\section*{Cutting a diamond-lattice crystal: what changes the surface energy?}

\subsection*{The question}

A crystal with the diamond structure is cut along (111), (110) or (001). Each cut leaves dangling bonds and costs energy. One condition is then changed at a time: the temperature, the cohesive energy, the height of the cut, the pairing of surface atoms, the strength of the pair bonds, or the length of one crystal axis. For each change, predict whether the dangling-bond density and the surface energy rise or fall, by how much, and whether the order of the three faces survives.

The worked numbers belong to a germanium-like model crystal with an assumed cubic lattice constant $a=$ 5.66~\AA{} and an assumed cohesive energy $E_c=$ 3.85~eV per atom. Cover the text below each prompt until you have written down a sign and a size.

\subsection*{Conventions and premises}

\begin{itemize}
\item $n$ is the number of dangling bonds per area of one face.
\item $\gamma$ is the energy per area of one face. A cut makes two faces.
\item $E_c$ is positive: it is the energy per atom needed to separate the crystal into free atoms.
\item The energy of the crystal relative to free atoms is $-E_b$ for each nearest-neighbour bond, and nothing else contributes.
\item On an ideal face the atoms keep their bulk positions.
\end{itemize}

\subsection*{Building the reference result}

\paragraph{Stop and predict.} An atom in the bulk has four bonds. Is $E_b$ equal to $E_c/4$ or to $E_c/2$?

Each bond is shared by two atoms, so there are two bonds per atom and $E_b=E_c/2$. Cutting one bond leaves one dangling bond on each of the two new faces. Each dangling bond therefore carries half a bond energy:
\begin{equation}
\gamma=\frac{n E_b}{2}=\frac{nE_c}{4}.
\end{equation}

Next comes the count. The diamond lattice has two sublattices. From an atom of the first, the four bonds point along
\begin{equation}
\mathbf b_i=\frac a4(1,1,1),\ \frac a4(1,-1,-1),\ \frac a4(-1,1,-1),\ \frac a4(-1,-1,1),
\end{equation}
and from an atom of the second they point the opposite way. To find the cut bonds, project these vectors on the outward normal.

\begin{itemize}
\item \textbf{(001).} Two bonds point outward and two inward. Their height, $a/4$, equals the layer spacing, so the top layer alone loses bonds. The surface cell has area $a^2/2$ and holds one top atom with two dangling bonds.
\item \textbf{(110).} One bond points outward, one inward, and two lie in the layer. The bond height $a/(2\sqrt2)$ again equals the layer spacing. The surface cell has area $a^2/\sqrt2$ and holds two top atoms with one dangling bond each.
\item \textbf{(111).} The layers are separated by alternating gaps. A wide gap, $\sqrt3a/4$, is crossed by one bond per atom. A narrow gap, $\sqrt3a/12$, is crossed by three. The reference cut runs through the wide gap. The surface cell has area $\sqrt3a^2/4$ and holds one top atom with one dangling bond.
\end{itemize}

\paragraph{Stop and predict.} An (001) surface atom has twice as many dangling bonds as a (111) surface atom. Is the density on (001) also twice as large?

No, because the areas per atom differ. Dividing the number of dangling bonds by the cell area gives
\begin{equation}
n_{111}=\frac{4}{\sqrt3\,a^2},\qquad
n_{110}=\frac{2\sqrt2}{a^2},\qquad
n_{001}=\frac{4}{a^2}.
\end{equation}
The ratio of (001) to (111) is $\sqrt3$. Write $n=\kappa/a^2$, where the pure number $\kappa$ holds the geometry of the cut. Then
\begin{equation}
\gamma=\frac{\kappa E_c}{4a^2}.
\end{equation}

\begin{center}
\begin{tabular}{lccc}
Face & $\kappa$ & $n$ (nm$^{-2}$) & $\gamma$ (J\,m$^{-2}$)\\ \hline
(111) & 2.31 & 7.21 & 1.11\\
(110) & 2.83 & 8.83 & 1.36\\
(001) & 4.00 & 12.5 & 1.93
\end{tabular}
\end{center}

A slab checks the factor $1/4$. Take $2m$ atomic layers parallel to (111), ended on both sides by wide gaps, with one atom per layer in each surface cell. The $m$ narrow gaps inside hold three bonds each and the $m-1$ wide gaps hold one each, so there are $4m-1$ bonds. In the bulk, $2m$ atoms would own $4m$ bonds. One bond is missing for two faces, hence
\begin{equation}
\gamma_{111}=\frac{E_c/2}{2\,(\sqrt3a^2/4)}=\frac{E_c}{\sqrt3\,a^2},
\end{equation}
in agreement with $\kappa=4/\sqrt3$.

You now have three handles: $\kappa$, $a$ and $E_c$. For every change, first ask which handle moves.

\subsection*{Change 1: warm the crystal}

The temperature rises by 100~K from 293~K, at which the assumed $a$ is taken to hold. The linear expansion coefficient of germanium is 5.7~ppm/K at 293~K (compiled value, Kaye and Laby Online, NPL). Hold this coefficient and $E_c$ constant over the interval.

\paragraph{Stop and predict.} Do $n$ and $\gamma$ rise or fall? Is the fractional change one, two or three times that of $a$?

\textbf{Reasoning.} The same number of dangling bonds is spread over a larger area. Area grows as the square of length, so the fractional loss is about twice the fractional expansion. The geometry $\kappa$ is untouched, so the order of the faces stays.

\textbf{Calculation.} With $\alpha_L$ the expansion coefficient and $\Delta T$ the warming,
\begin{equation}
\frac{n'}{n}=\frac{\gamma'}{\gamma}=\frac{1}{(1+\alpha_L\Delta T)^2}\approx 1-2\alpha_L\Delta T .
\end{equation}
Both quantities fall by 0.114\% on all three faces.

\subsection*{Change 2: weaken the bonds}

Keep $a$ and lower $E_c$ by 10\%.

\paragraph{Stop and predict.} Which of $n$ and $\gamma$ responds? Does the energy difference between (001) and (111) stay fixed?

\textbf{Reasoning.} Counting bonds does not involve their energy, so $n$ stays. Each $\gamma$ is proportional to $E_c$, and so is the difference of two of them. The difference shrinks by the same fraction, while the ratio stays.

\textbf{Calculation.} The difference is
\begin{equation}
\gamma_{001}-\gamma_{111}=\frac{E_c}{a^2}\left(1-\frac1{\sqrt3}\right).
\end{equation}
It falls from 0.814 to 0.732~J\,m$^{-2}$.

\paragraph{Stop and predict.} How far must $E_c$ drop before the ideal (001) face costs as little as the (111) face did at the original $E_c$?

The two energies differ by the factor $\sqrt3$, so $E_c$ must drop to $1/\sqrt3$ of its value. That is a reduction of 42.3\%.

\subsection*{Change 3: move the (111) cut to the narrow gap}

The orientation, $a$ and $E_c$ remain. The cutting plane is shifted along its normal, from a wide gap into a neighbouring narrow one.

\paragraph{Stop and predict.} The surface cell is the same. What happens to $\gamma_{111}$, and where does the face now stand in the order?

\textbf{Reasoning.} Each surface atom now loses three bonds where it lost one. Density and energy triple. Since (001) exceeded the old (111) value by a factor $\sqrt3$, which is less than 3, the new face moves from the lowest place to the highest.

\textbf{Calculation.}
\begin{equation}
n_{111}^{\mathrm{narrow}}=\frac{3\cdot4}{\sqrt3\,a^2}=\frac{4\sqrt3}{a^2}.
\end{equation}
The surface energy becomes 3.34~J\,m$^{-2}$.

An independent count confirms both (111) densities together. There are four atoms of the first sublattice per volume $a^3$. A bond $\mathbf b_i$ crosses a plane with unit normal $\mathbf m$ if its starting atom lies within a height $|\mathbf b_i\cdot\mathbf m|$ on the proper side. Averaged over all heights of the plane, the density of cut bonds is
\begin{equation}
\bar n=\frac4{a^3}\sum_{i=1}^4|\mathbf b_i\cdot\mathbf m| .
\end{equation}
For (111) the sum is $\sqrt3a/2$, so $\bar n=2\sqrt3/a^2$. The wide gap takes up $3/4$ of the heights and the narrow gap $1/4$. The weighted mean of the two densities is
\begin{equation}
\frac34\cdot\frac4{\sqrt3\,a^2}+\frac14\cdot\frac{4\sqrt3}{a^2}=\frac{2\sqrt3}{a^2},
\end{equation}
as required. For (001) and (110) all gaps are alike, and $\bar n$ reproduces $n_{001}$ and $n_{110}$ directly.

\subsection*{Change 4: let (001) atoms pair up}

Neighbouring atoms of the (001) face now form dimers. Each dimer bond uses one dangling bond from each partner. Let $f$ be the fraction of surface atoms that are paired, and let a dimer bond return the full energy $E_b$.

\paragraph{Stop and predict.} With every atom paired, is the density zero, one half or three quarters of the ideal value? Does (001) then lie below (111)?

\textbf{Reasoning.} A paired atom keeps one of its two dangling bonds, so full pairing halves the density. The coefficient $\kappa$ falls from 4 to 2, and $2<4/\sqrt3$. The face that was highest of the three reference faces becomes the lowest.

\textbf{Calculation.} There are $2/a^2$ surface atoms per area. Unpaired atoms contribute two dangling bonds and paired atoms one:
\begin{equation}
n_{001}(f)=\frac2{a^2}\left[2(1-f)+f\right]=\frac{4-2f}{a^2}.
\end{equation}
At $f=1$ the density is 6.24~nm$^{-2}$ and the surface energy is 0.963~J\,m$^{-2}$.

\paragraph{Stop and predict.} Suppose a fraction $f=$ 0.7 of the atoms is paired. Is that enough to pass (110)? Is it enough to pass (111)?

Setting $4-2f$ equal to the other two coefficients gives the crossing points
\begin{equation}
f_{110}=2-\sqrt2,\qquad f_{111}=2-\frac2{\sqrt3}.
\end{equation}
They are 0.586 and 0.845. The chosen fraction lies between them, so the partly paired face costs less than (110) and more than (111).

\subsection*{Change 5: make the dimer bond weaker}

Keep every atom paired, but let each dimer return the net energy $\eta E_b$. The factor $\eta$ includes any elastic cost of pulling the partners together. The model now has an assumed $\eta=$ 0.8.

\paragraph{Stop and predict.} Does the dangling-bond density change? Does (001) still lie below (111) in energy?

\textbf{Reasoning.} The number of dangling bonds depends on which bonds exist, so the density remains $2/a^2$, below that of (111). The energy rises because less is recovered. Density and energy have become separate questions: $\gamma=nE_c/4$ assumed that every bond is worth $E_b$, and a weakened dimer bond breaks that premise.

\textbf{Calculation.} Two atoms share a dimer, so there are $f/a^2$ dimers per area. Each returns $\eta E_c/2$, and
\begin{equation}
\gamma_{001}(f,\eta)=\frac{E_c}{a^2}\left(1-\frac{\eta f}{2}\right).
\end{equation}
For $f=1$ this equals $\gamma_{111}$ at
\begin{equation}
\eta_{111}=2-\frac2{\sqrt3},
\end{equation}
the same number as $f_{111}$, because $\eta$ and $f$ enter as a product. The assumed $\eta$ is below this threshold. The energy is 1.16~J\,m$^{-2}$, above the 1.11~J\,m$^{-2}$ of (111). The face with fewer dangling bonds now has the higher energy.

The paired fraction $f$ runs from 0 to 1 in the plot of $\gamma_{001}(f,\eta)$ for $\eta=1$ and $\eta=$ 0.8, with $a=$ 5.66~\AA{} and $E_c=$ 3.85~eV held fixed; horizontal lines mark the ideal (110) and (111) faces. With full-strength dimer bonds the (001) energy falls below both lines. With the weaker bonds it passes (110) but stays above (111) even when every atom is paired.

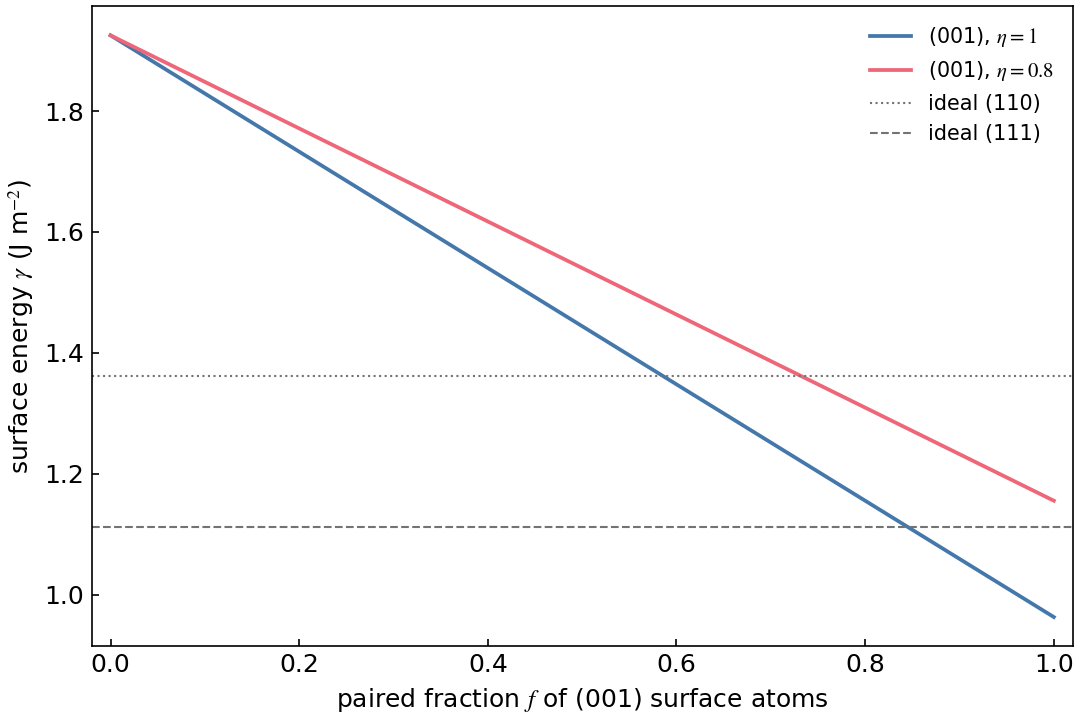

\subsection*{Change 6: stretch one axis}

Return to the ideal faces. Stretch the crystal along [001] by a factor $s=1+\varepsilon$, with $\varepsilon=$ 2\%, and hold the other two axes fixed. Each atom keeps its four neighbours. Consider densities alone, since the premises do not say how a bond energy varies with strain.

\paragraph{Stop and predict.} Rank the three faces by the size of their response. One of them does not respond at all.

\textbf{Reasoning.} A density responds when its surface cell changes area. The (001) cell is perpendicular to the stretched axis and keeps its area. The (110) cell has one edge along that axis and grows in full proportion. The (111) cell is inclined, so its response lies in between.

\textbf{Calculation.} The (110) cell has edges $sa$ and $a/\sqrt2$. The (111) cell is spanned by $\frac a2(1,-1,0)$ and $\frac a2(0,1,-s)$, with area $\frac{a^2}{4}\sqrt{1+2s^2}$. Therefore
\begin{equation}
n_{001}=\frac4{a^2},\qquad
n_{110}=\frac{2\sqrt2}{s\,a^2},\qquad
n_{111}=\frac{4}{a^2\sqrt{1+2s^2}} .
\end{equation}
To first order in $\varepsilon$ the fractional changes are $0$, $-\varepsilon$ and $-2\varepsilon/3$. The full formulas give a fall of 1.96\% for (110) and 1.32\% for (111).

\paragraph{Stop and predict.} The (110) density falls faster than the (111) density. Would a larger stretch make them cross?

Form the ratio:
\begin{equation}
\frac{n_{110}}{n_{111}}=\sqrt{1+\frac1{2s^2}} .
\end{equation}
It exceeds 1 for every positive $s$, so the two do not cross. The ratio $n_{001}/n_{110}=\sqrt2\,s$ also exceeds 1 for $s\ge1$. Under these premises, no stretch along [001] alters the order of the densities.

\subsection*{Compare your predictions}

\begin{center}
\begin{tabular}{lll}
Change & Density $n$ & Order of the faces\\ \hline
Warming & falls equally on all faces & kept\\
Lower $E_c$ & unchanged & kept\\
(111) cut in narrow gap & triples on (111) & (111) becomes highest\\
Full (001) pairing, $\eta=1$ & halves on (001) & (001) becomes lowest\\
Full pairing, $\eta<\eta_{111}$ & halves on (001) & (111) lowest in energy\\
Stretch along [001] & falls on (110) and (111) & kept for densities
\end{tabular}
\end{center}

A common factor in $a$ or $E_c$ rescales all faces together and cannot reorder them. Reordering requires a change that treats the faces differently, such as another cut height or new bonds on one face.